Excess dose at a mask edge: limits and scaling

1. Model and dimensional analysis

Silicon fills the half-space y > 0. A nitride mask covers its surface except for a straight window of width w, through which gallium enters from time t = 0. The coordinate x runs across the stripe. The results rest on four premises.

• The concentration C(x, y, t) starts at zero, vanishes at great depth and obeys ∂C/∂t = D∇²C with a constant, isotropic D.
• In the window the source holds C at a constant value Cs.
• The mask lies on a flat surface and reflects the dopant, so ∂C/∂y = 0 beneath it.
• The stripe is infinitely long, so nothing varies along it.

The uptake M is the number of atoms in the silicon per unit stripe length. We define the diffusion length as L = √(Dt), without a factor 2. With no mask the profile is C = Cs erfc(y/(2L)), and its integral over depth is the planar dose

Q = 2Cs L/√π.

The excess dose is M − Qw.

The problem is linear in Cs, and D and t enter through their product. Since M has the dimension of a concentration times an area,

M = Cs w² F(τ), with τ = Dt/w²,   (1)

where F is a dimensionless function. The surface concentration therefore scales every dose and has no regimes of its own. A short time, a small D and a wide window are one and the same limit, τ → 0. A long time, a large D and a narrow window are the opposite limit.

An isolated edge has no length other than L. Its excess per unit edge length must be a pure number times Cs L² = Cs Dt.

2. The isolated edge

Take the Laplace transform in time, with variable s, and write the transform of C as (Cs/s) u(x, y). Then

∇²u = k²u, with k = √(s/D),

where u = 1 in the window and ∂u/∂y = 0 under the mask. Let j(x) = −∂u/∂y at y = 0 be the reduced inward flux, and let J be its integral over the window. Because dM/dt is the total inflow,

transform of M = Cs D J/s².   (2)

The unmasked surface has u = e^(−ky) and j = k.

Now put the window at x > 0 and the mask at x < 0. Introduce parabolic coordinates ξ ≥ 0 and η ≥ 0 by x = ξ² − η² and y = 2ξη. The window is η = 0, the mask is ξ = 0, and the equation becomes

∂²u/∂ξ² + ∂²u/∂η² = 4k²(ξ² + η²)u.

Substitution shows that it is solved by

u = ½ e^(−ky) erfc[√k (η − ξ)] + ½ e^(ky) erfc[√k (η + ξ)].   (3)

At η = 0 this equals 1, because erfc(−a) + erfc(a) = 2. It is even in ξ, so it carries no flux through the mask. It tends to e^(−ky) far inside the window and to zero far under the mask.

On the masked surface, (3) gives u = erfc√(k|x|). In the window, ∂/∂y equals (1/(2ξ)) ∂/∂η, which gives j = k + f(x) with the excess flux

f(x) = √(k/(πx)) e^(−kx) − k erfc√(kx).   (4)

Over 0 < x < ∞ the first term integrates to 1 and the second to ½. The edge thus adds ½ to J at every k. Since 1/s² is the transform of t, equation (2) gives

excess per edge = Cs Dt/2.   (5)

This holds at all times for an isolated edge. The same dose would enter by planar diffusion if the window were wider by

δ = Cs Dt/(2Q) = (√π/4) L

at that edge.

3. Wide windows: τ → 0

Let the window be 0 < x < w. Form a trial function v by adding the isolated-edge solutions for the two edges and subtracting e^(−ky). In the window v = 1, and its flux is k + f(x) + f(w − x). Its defect is a flux f(x) through the mask at x > w, with a mirror image at x < 0.

For two solutions of ∇²u = k²u, Green's identity states that the surface integral of u times the flux of v equals that of v times the flux of u. Applied to v and the true solution u, it yields

J = kw + 1 − 2 ∫_w^∞ f(x) [1 − u(x, 0)] dx.   (6)

The first two terms invert to the two-term law

M₂ = 2Cs w √(Dt/π) + Cs Dt, or F₂ = 2√(τ/π) + τ.   (7)

The last term of (6) produces a shortfall Δ = F₂ − F. In the time domain it is a convolution of the isolated-edge excess flux with 1 − C/Cs on the masked surface. By the maximum principle, enlarging a window cannot lower C anywhere. Hence the excess flux is non-negative, and 1 − C/Cs lies between its isolated-edge value and 1. Replacing the bracket in (6) by erf√(k(x − w)) gives a lower bound on Δ, and replacing it by 1 gives an upper bound.

To evaluate the bounds, use the integrals

f(x) = (k/π) ∫₁^∞ e^(−kxp) √(p − 1) dp/p,

∫₀^∞ e^(−pa) erf√a da = 1/(p√(p + 1)).

The function e^(−kwp)/s² is the transform of t·h(p/(2√τ)), where

h(z) = (1 + 2z²) erfc z − (2z/√π) e^(−z²).

It follows that, at every τ,

Δ₋ ≤ Δ ≤ Δ₊,   (8)

Δ₋ = (2τ/π) ∫₁^∞ √((p − 1)/(p + 1)) h(p/(2√τ)) dp/p²,

Δ₊ = (2τ/π) ∫₁^∞ √(p − 1) h(p/(2√τ)) dp/p².

The bracket in (6) departs from its isolated-edge value through the influence of the far edge, which carries a further factor e^(−kw). Thus Δ₋ is the leading correction as τ → 0. In that limit h(z) approaches e^(−z²)/(√π z³), and the integrand falls off as e^(−(p − 1)/(2τ)). Setting p = 1 in the slowly varying factors and integrating gives

F ≈ 2√(τ/π) + τ − (16/π) τ⁴ e^(−1/(4τ)).   (9)

The upper bound contains the same exponential. The error of the two-term law therefore vanishes faster than any power of τ, and the expansion has no term in τ^(3/2) or τ².

4. Narrow windows: τ → ∞

Long times correspond to kw ≪ 1. Measure ζ = x + iy from the centre of the window, and let r = |ζ|. For r ≪ 1/k the term k²u drops out and u is harmonic. The harmonic function that equals 1 in the window, reflects at the mask and carries the total flux J is

u = 1 − (J/π) Re arcosh(2ζ/w).

For r ≫ w it becomes 1 − (J/π) ln(4r/w).

Seen from r ≫ w, the window is a line source on a reflecting plane, so u = (J/π) K₀(kr), with K₀ the modified Bessel function. For kr ≪ 1 this becomes (J/π)[ln(2/(kr)) − γ], where γ = 0.5772 is Euler's constant. The two forms agree in the range w ≪ r ≪ 1/k if

J = π/[ln(8/(kw)) − γ].   (10)

To invert, set σ = st, so that J = 2π/[ln(64τ) − 2γ − ln σ]. Powers of ln σ are inverted by differentiating Hankel's integral,

(1/(2πi)) ∫ e^σ σ^(ε − 2) dσ = 1/Γ(2 − ε),

with respect to ε at ε = 0. This replaces ln σ by 1 − γ, and (ln σ − 1 + γ)² by 1 − π²/6. Expanding J about ln σ = 1 − γ removes the first-order term and leaves

F ≈ (2πτ/λ) [1 − (π²/6 − 1)/λ²], with λ = ln(64τ) − 1 − γ.   (11)

To leading order M = 2π Cs Dt/λ. The width now enters through a logarithm: halving w adds ln 4 to λ. The ratio M/(Cs Dt) tends to zero as τ grows, whereas the two-term law would have it tend to 1. The two edges of a narrow window thus take up less than two isolated edges.

The two-term law stays close to the bounds from (8) up to τ of order 1 and then levels off above them, as the plot of M/(Cs Dt) = F/τ against τ shows. At large τ both bounds on the uptake fall below 1, the excess of two isolated edges, and the logarithmic law (11) runs between them.

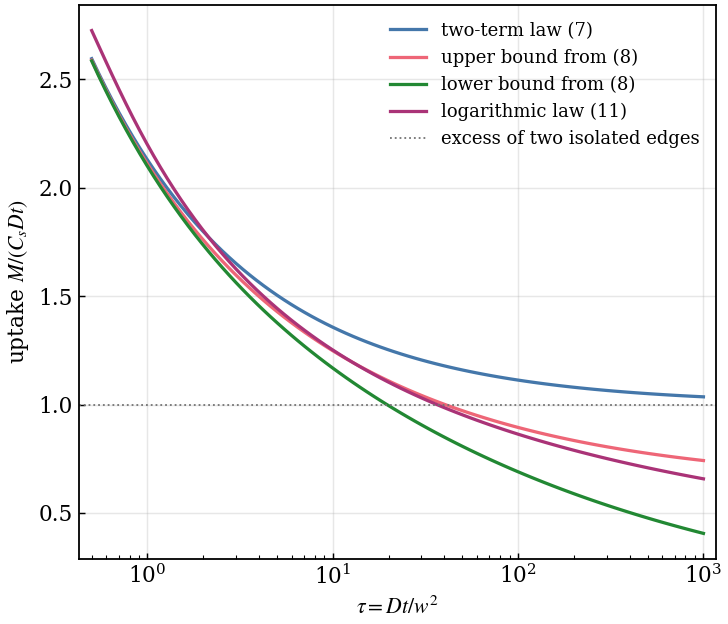

5. The mask width between neighbouring stripes

A second stripe brings in the width g of the mask between the two, and with it the group τg = Dt/g². To isolate this parameter, let the mask occupy −g < x < 0 between two windows of unlimited width. Let E be the excess of both edges together over the planar uptake of the open area.

Wide mask, τg → 0. Take as trial function the sum of the two isolated-edge solutions. It reflects at the mask, but exceeds 1 in the right-hand window by erfc√(k(x + g)), and likewise on the left. Green's identity gives the excess part of J as

1 − 2 ∫₀^∞ erfc√(k(x + g)) j(x) dx.

The second window raises C and so lowers the inflow through the first. Using the isolated-edge flux j = k + f therefore gives an upper bound on the loss, and also its leading term as τg → 0. The integrals needed are

erfc√a = (1/π) ∫₁^∞ e^(−ap) dp/(p√(p − 1)),

∫₀^∞ e^(−kpx) (k + f) dx = √(p + 1)/p.

Inverting as in section 3, we obtain

1 − E/(Cs Dt) ≤ (2/π) ∫₁^∞ √((p + 1)/(p − 1)) h(p/(2√τg)) dp/p².   (12)

For τg → 0 both sides approach (32/π) τg² e^(−1/(4τg)). The corresponding fraction for a window, from (9), is (16/π) τ³ e^(−1/(4τ)). At equal widths and small τ, the interaction across a mask is thus stronger than that across a window by the factor 2/τ.

Narrow mask, τg → ∞. Write u = e^(−ky) − φ. The deficit φ vanishes in the windows and has −∂φ/∂y = k on the mask. For kg ≪ 1 it is harmonic near the mask. With ζ now measured from the centre of the mask,

φ = k Re[√(g²/4 − ζ²) + iζ],

where the branch is chosen so that φ decays with depth. On the mask, φ = k√(g²/4 − x²).

Green's identity with e^(−ky) shows that J falls below its unmasked value by k∫φ dx = πk²g²/8. By (2) this is a dose that does not depend on time, and so

E ≈ Qg − (π/8) Cs g².   (13)

In this limit the total uptake is that of the unmasked surface, apart from a fixed deficit of (π/8) Cs g² per unit length.

6. Crossovers

The ratio of the edge term to the planar term in (7) is

ρ = Cs Dt/(Qw) = 2δ/w = (√π/2) L/w.

It reaches one tenth at w = 5√π L, or 8.86 L. It reaches 1 at τ = 4/π, where w = 0.886 L. At this crossover the bounds (8) put the shortfall between 1.2 and 2.0 percent of F₂. The two-term law is therefore still within 3 percent when the edges supply half of the uptake it predicts.

The same ratio sets the sensitivity to time and diffusivity. Differentiating (7) gives

d ln M₂/d ln(Dt) = (½ + ρ)/(1 + ρ).

The exponent is ½ for a very wide window and ¾ at ρ = 1.

A second crossover separates the two-term law from the logarithmic regime. The curves F₂ and 2πτ/λ intersect at τ = 4.75, or w = 0.459 L. There the shortfall lies between 4.8 and 8.1 percent of F₂.

For the mask, the leading forms E = Cs Dt and E = Qg intersect at τg = 4/π, or g = 0.886 L. Across this point the growth of the excess changes from t to √t.

7. Numbers for gallium stripes

Take a model gallium diffusion with an assumed diffusivity D = 10⁻¹³ cm²/s and an assumed surface concentration Cs = 10¹⁹ cm⁻³, lasting t = 3600 s. The nitride is assumed to reflect perfectly. All values below belong to this model.

The diffusion length is L = 190 nm and the planar dose is Q = 2.14 × 10¹⁴ cm⁻². Each isolated edge adds 1.80 × 10⁹ atoms per centimetre, equivalent to a widening of δ = 84.1 nm. Quadrupling the time doubles Q and δ and quadruples the edge excess.

The table gives the uptake of a single window relative to the planar estimate, M/(Qw). The last two columns follow from (8).

w (nm) | τ | two-term law | lower bound | upper bound
2000 | 0.00900 | 1.084 | 1.084 | 1.084
1000 | 0.0360 | 1.168 | 1.168 | 1.168
500 | 0.144 | 1.336 | 1.336 | 1.336
200 | 0.900 | 1.841 | 1.819 | 1.827
100 | 3.60 | 2.681 | 2.511 | 2.579

For the three widest windows the two-term law is correct to better than one part in a thousand. The edge term is a tenth of the planar term at w = 1680 nm and equals it at w = 168 nm. The crossover to the logarithmic regime lies at w = 87.1 nm. At a fixed width of 500 nm, the two terms become equal after 3.18 × 10⁴ s.

A window of 20 nm has τ = 90 and λ = 7.08. Equation (11) gives M = 3.15 × 10⁹ cm⁻¹, against 4.03 × 10⁹ cm⁻¹ from the two-term law. The whole uptake of this window is smaller than the excess of two isolated edges, Cs Dt = 3.60 × 10⁹ cm⁻¹.

A mask of 500 nm between two wide windows has τg = 0.144. By (12), its edges lose at most 1.0 percent of their isolated excess. A mask of 50 nm has τg = 14.4, and (13) gives E = 9.72 × 10⁸ cm⁻¹, which is 27 percent of the excess of two isolated edges.